## Worked problem: from a nickel film to a NiSi contact

A nickel film on a source-drain region is turned into NiSi by two anneals. The first grows Ni₂Si from part of the film, a selective etch removes the nickel that has not reacted, and the second anneal turns the Ni₂Si into NiSi. The problem treats a model of this process: the names Ni, Ni₂Si, NiSi and Si label its phases, and its volumes and rate parameters are assumed or given below. The calculated thicknesses and times are those of the model.

### Statement

The model rests on these premises.

- All layers are flat, dense and of the same fixed area, so that volume changes appear as thickness changes.
- The first anneal grows one layer, Ni₂Si, between Ni and Si. The second grows one layer, NiSi, between Ni₂Si and Si.
- Nickel is the species that moves through the growing layer. Silicon atoms do not cross it.
- Growth is diffusion-controlled: the chemical potential of nickel at each interface of the growing layer stays constant at a given temperature.
- The etch removes all free nickel and no silicide. No atoms are lost otherwise.
- The volumes per atom and per formula unit do not depend on temperature.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Volume per Ni atom | $V_{\rm Ni}$ | 11 Å³ | assumed |
| Volume per Si atom | $V_{\rm Si}$ | 20 Å³ | assumed |
| Volume per Ni₂Si formula unit | $V_{21}$ | 33 Å³ | assumed |
| Volume per NiSi formula unit | $V_{11}$ | 24 Å³ | assumed |
| Deposited nickel thickness | $h_0$ | 12 nm | given |
| Temperature of the first anneal | $T_1$ | 560 K | given |
| Ni₂Si thickness on a monitor piece at $T_1$ | $x_m$ | 9 nm | given |
| Anneal time of the monitor piece | $t_m$ | 40 s | given |
| Required final NiSi thickness | $x_2$ | 20 nm | given |
| Junction depth below the original Si surface | $X_j$ | 45 nm | given |
| Parabolic constant of NiSi in the second anneal, referred to silicide | $K_{x,2}$ | 5 nm²/s | assumed |
| Activation energy of the first-anneal constant | $E_a$ | 1.5 eV | assumed |

The monitor piece carries the same nickel film as the source-drain region, and both start without silicide. A parabolic constant $K$ is defined by (thickness)² $=Kt$. The subscript $x$ refers it to silicide thickness, $h$ to the thickness of the metal contained in the silicide, and $s$ to the thickness of the silicon contained in it.

(a) For a silicide M$_a$Si$_b$, derive the thickness ratios and the relation between the parabolic constants $K_x$, $K_h$ and $K_s$.

(b) Find the three constants of the first anneal from the monitor piece.

(c) Find the first-anneal time that leads to the required NiSi thickness, and the nickel thickness that the etch removes.

(d) Find the silicon depth consumed and the distance that remains between the silicide and the junction. How long must the second anneal last?

(e) What final NiSi thickness results if the silicide-referred constant is inserted by mistake into the law for the metal thickness?

(f) The first anneal runs 5 K too hot for the time found in (c). Find the new final thickness, the new distance to the junction and the second-anneal time now needed.

### Solution

**(a) Thickness ratios.** Let a silicide layer of area $A$ and thickness $x$ contain $N$ formula units, each of volume $V_f$. Then

$$Ax=NV_f .$$

These units contain $aN$ metal atoms and $bN$ silicon atoms. As pure metal and pure silicon of the same area, the atoms would form layers of thickness $h$ and $s$, with

$$Ah=aNV_{\rm M},\qquad As=bNV_{\rm Si}.$$

Division removes $N$ and $A$:

$$x=r\,h,\quad r=\frac{V_f}{aV_{\rm M}};\qquad s=q\,h,\quad q=\frac{bV_{\rm Si}}{aV_{\rm M}} .$$

Both ratios are pure numbers. They follow from counting atoms and therefore do not depend on the path by which the silicide formed.

For the two silicides of the model the ratios are as follows.

| Silicide | $a$ | $b$ | $r=x/h$ | $q=s/h$ |
|---|---|---|---|---|
| Ni₂Si | 2 | 1 | 1.50 | 0.909 |
| NiSi | 1 | 1 | 2.18 | 1.82 |

**Parabolic growth.** Let $z$ run through the growing layer from the metal-rich side, $z=0$, to the silicon side, $z=x$. The metal flux, in atoms per area and time, is

$$J=-M(\mu)\,\frac{d\mu}{dz},$$

where $\mu$ is the chemical potential of the metal and $M(\mu)>0$ is its transport coefficient. In the quasi-steady state, which is a premise of the model, $J$ has the same value at every $z$. Integration over the layer gives

$$Jx=\int_{\mu(x)}^{\mu(0)}M(\mu)\,d\mu\equiv\Lambda,\qquad J=\frac{\Lambda}{x}.$$

The two limits are the interface potentials. They are constant under diffusion control, so $\Lambda$ is constant at a given temperature. Its unit is 1/(length × time).

Consider growth between pure metal and silicon, as in the first anneal. At the silicon interface $a$ arriving metal atoms form one formula unit, so

$$\frac{dx}{dt}=\frac{V_f}{a}\,J=\frac{V_f\Lambda}{a\,x}.$$

With $x=0$ at $t=0$, integration gives

$$x^2=K_xt,\qquad K_x=\frac{2V_f\Lambda}{a}.$$

The same flux removes metal from the film at the rate $dh/dt=V_{\rm M}J$. The diffusion path is still the silicide thickness $x=rh$, so

$$\frac{dh}{dt}=\frac{V_{\rm M}\Lambda}{r\,h},\qquad h^2=K_ht,\qquad K_h=\frac{2V_{\rm M}\Lambda}{r}.$$

Since $V_f/a=rV_{\rm M}$, the first constant is $K_x=2rV_{\rm M}\Lambda$. The ratio is

$$\boxed{\;\frac{K_x}{K_h}=r^2=\left(\frac{V_f}{aV_{\rm M}}\right)^2\;}$$

One factor $r$ comes from the volume that each metal atom adds to the silicide compared with the volume it leaves in the metal. The other comes from the path length, which is $r$ times the metal thickness consumed. The constant referred to silicide is the larger one if $V_f>aV_{\rm M}$.

Squaring $s=qh$ gives in the same way

$$K_s=q^2K_h=\left(\frac{bV_{\rm Si}}{aV_{\rm M}}\right)^2K_h .$$

If a constant $k$ is defined instead by (thickness)² $=2kt$, then $K=2k$. The ratio $r^2$ is unchanged as long as both constants follow the same definition.

**The second anneal.** Here the metal comes from Ni₂Si, and both interfaces produce NiSi:

$$\text{Ni}_2\text{Si}\rightarrow\text{NiSi}+\text{Ni},\qquad \text{Ni}+\text{Si}\rightarrow\text{NiSi}.$$

Each nickel atom that crosses the layer thus accounts for two formula units. With $\Lambda_2$ for the NiSi layer,

$$\frac{dx}{dt}=\frac{2V_{11}\Lambda_2}{x},\qquad K_{x,2}=4V_{11}\Lambda_2 .$$

The growth is again parabolic. The metal contained in the NiSi still has the equivalent thickness $h=x/r_{11}$, so the conversion $K_{x,2}=r_{11}^2K_{h,2}$ holds here too. In this anneal $h$ measures the nickel in the NiSi layer, not the nickel that has crossed it.

**(b) Constants of the first anneal.** The monitor piece gives the silicide-referred constant directly:

$$K_{x,1}=\frac{x_m^2}{t_m}=\frac{(9\ \text{nm})^2}{40\ \text{s}}=2.02\ \text{nm}^2/\text{s}.$$

Its silicide contains the metal thickness $x_m/r_{21}=6$ nm. This is less than $h_0$, so free nickel was present until the end of the monitor anneal and the parabolic law applies to the reading. The conversion gives

$$K_{h,1}=\frac{K_{x,1}}{r_{21}^2}=\frac{2.02\ \text{nm}^2/\text{s}}{(1.50)^2}=0.900\ \text{nm}^2/\text{s},$$

$$K_{s,1}=q_{21}^2K_{h,1}=(0.909)^2\times 0.900\ \text{nm}^2/\text{s}=0.744\ \text{nm}^2/\text{s}.$$

All three constants describe the same growing layer.

**(c) Time of the first anneal.** The etch removes the free nickel, so the final NiSi contains exactly the nickel that reacted in the first anneal. The required metal thickness is

$$h_1=\frac{x_2}{r_{11}}=\frac{20\ \text{nm}}{2.18}=9.17\ \text{nm}.$$

It is smaller than $h_0$, so the film suffices. The metal law gives the time:

$$t_1=\frac{h_1^2}{K_{h,1}}=\frac{(9.17\ \text{nm})^2}{0.900\ \text{nm}^2/\text{s}}=93.4\ \text{s}.$$

The silicide law must give the same time. The Ni₂Si thickness at the end of the first anneal is

$$x_1=r_{21}h_1=1.50\times 9.17\ \text{nm}=13.8\ \text{nm},$$

and therefore

$$\frac{x_1^2}{K_{x,1}}=\frac{(13.8\ \text{nm})^2}{2.02\ \text{nm}^2/\text{s}}=93.4\ \text{s}.$$

The etch then removes a nickel thickness of

$$h_0-h_1=12\ \text{nm}-9.17\ \text{nm}=2.83\ \text{nm}.$$

**(d) Silicon consumption and second anneal.** At the end of the first anneal the silicide contains silicon of thickness

$$s_1=q_{21}h_1=0.909\times 9.17\ \text{nm}=8.33\ \text{nm}.$$

At the end of the second anneal the total is

$$s_2=q_{11}h_1=1.82\times 9.17\ \text{nm}=16.7\ \text{nm}.$$

Since $q_{11}=2q_{21}$, each anneal consumes half of the total. The value $s_2$ already includes the silicon taken up in the first anneal, so $s_1$ must not be added to it.

The silicon consumed came from the substrate, so the lower face of the silicide lies at the depth $s$ below the original silicon surface. Its upper face lies at the height $x-s$ above that surface.

| Stage | Silicide | Thickness $x$ | Depth of lower face $s$ | Height of upper face $x-s$ |
|---|---|---|---|---|
| After first anneal and etch | Ni₂Si | 13.8 nm | 8.33 nm | 5.42 nm |
| After second anneal | NiSi | 20 nm | 16.7 nm | 3.33 nm |

The upper face sinks in the second anneal although the silicide becomes thicker, because the lower face moves down by more than the thickness grows.

The distance from the silicide to the junction is

$$d=X_j-s_2=45\ \text{nm}-16.7\ \text{nm}=28.3\ \text{nm}.$$

Subtracting the silicide thickness $x_2$ from $X_j$ would give 25 nm instead. That value is too small by $x_2-s_2$, the part of the silicide that stands above the original surface.

The second anneal must grow NiSi from zero thickness to $x_2$:

$$t_2=\frac{x_2^2}{K_{x,2}}=\frac{(20\ \text{nm})^2}{5\ \text{nm}^2/\text{s}}=80\ \text{s}.$$

Referred to the metal contained in the NiSi, its constant is

$$K_{h,2}=\frac{K_{x,2}}{r_{11}^2}=\frac{5\ \text{nm}^2/\text{s}}{(2.18)^2}=1.05\ \text{nm}^2/\text{s},$$

and $h_1^2/K_{h,2}=80$ s confirms the time. The conversion uses $r_{11}$ here and $r_{21}$ in the first anneal, since each constant belongs to the silicide that grows.

**(e) The wrong constant.** If $K_{x,1}$ is put in the place of $K_{h,1}$, the time becomes

$$t_1'=\frac{h_1^2}{K_{x,1}}=\frac{t_1}{r_{21}^2}=41.5\ \text{s}.$$

In this time the metal thickness that really reacts is

$$h_1'=\sqrt{K_{h,1}t_1'}=\frac{h_1}{r_{21}}=6.11\ \text{nm},$$

and after the etch and a complete second anneal the NiSi thickness is

$$x_2'=r_{11}h_1'=\frac{x_2}{r_{21}}=13.3\ \text{nm}.$$

The time is wrong by the factor $r_{21}^2$ and the thickness by the factor $r_{21}$. The ratio $r_{11}$ does not enter this error, because the confused constants belong to the growth of Ni₂Si.

With the mistaken constant $K_{x,1}$ in the metal law, the required NiSi thickness seems to be reached after 41.5 s, whereas with the correct $K_{h,1}$ it is reached only after 93.4 s. The plot shows the final NiSi thickness from both calculations against the first-anneal time, for $T_1=560$ K, $h_0=12$ nm and a complete second anneal. At $t_1'$ the correct curve is still at 13.3 nm, and the mistaken curve becomes flat where it would have used up the whole nickel film.

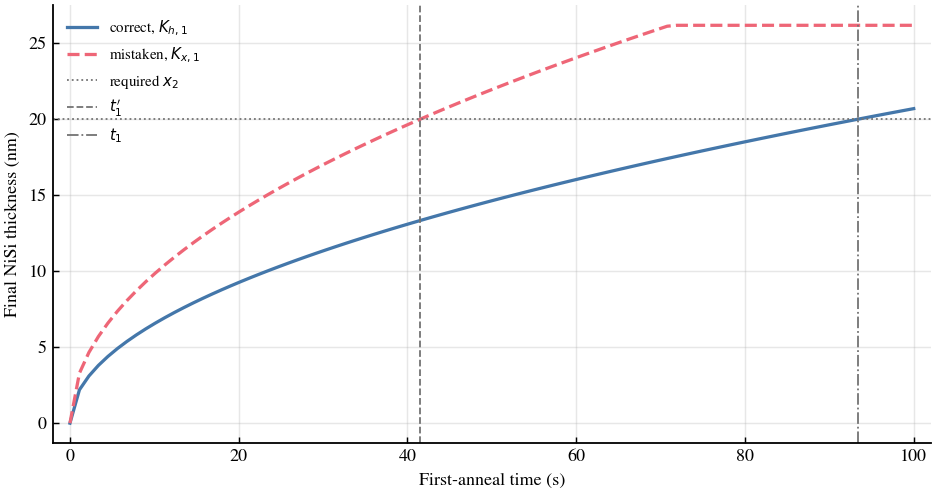

**(f) A first anneal that runs too hot.** The model takes $K_{x,1}\propto\exp(-E_a/k_{\rm B}T)$. The factor $r_{21}^2$ contains volumes that do not depend on temperature, so $K_{h,1}$ has the same activation energy. At fixed time, $h\propto\sqrt{K_{h,1}}$, and the reacted metal thickness grows by the factor

$$f=\exp\!\left[\frac{E_a}{2k_{\rm B}}\left(\frac1{T_1}-\frac1{T_1+\Delta T}\right)\right],\qquad \Delta T=5\ \text{K}.$$

With $E_a=1.5$ eV and $T_1=560$ K this is $f=1.147$. The reacted metal thickness becomes $fh_1=10.5$ nm. It is still below $h_0$, so the parabolic law holds for the whole anneal.

After complete conversion the NiSi thickness and the distance to the junction are

$$fx_2=22.9\ \text{nm},\qquad X_j-fs_2=25.9\ \text{nm}.$$

The second anneal, run at its own unchanged temperature, now needs

$$\frac{(fx_2)^2}{K_{x,2}}=f^2t_2=105\ \text{s}.$$

If it is stopped after the original $t_2$, the NiSi layer has the thickness $x_2$ and contains nickel of thickness $h_1$. The remaining nickel, of thickness $(f-1)h_1$, is still bound in a Ni₂Si layer of thickness

$$r_{21}(f-1)h_1=2.03\ \text{nm}.$$

### Results

| Part | Result |
|---|---|
| (a) | $x=hV_f/(aV_{\rm M})$, $\;s=hbV_{\rm Si}/(aV_{\rm M})$, $\;K_x=[V_f/(aV_{\rm M})]^2K_h$, $\;K_s=[bV_{\rm Si}/(aV_{\rm M})]^2K_h$ |
| (b) | $K_{x,1}=2.02$ nm²/s, $K_{h,1}=0.900$ nm²/s, $K_{s,1}=0.744$ nm²/s |
| (c) | First anneal 93.4 s; the etch removes 2.83 nm of nickel |
| (d) | Silicon consumed 16.7 nm; distance to the junction 28.3 nm; second anneal 80 s |
| (e) | NiSi thickness 13.3 nm in place of 20 nm |
| (f) | NiSi thickness 22.9 nm; distance to the junction 25.9 nm; second anneal 105 s |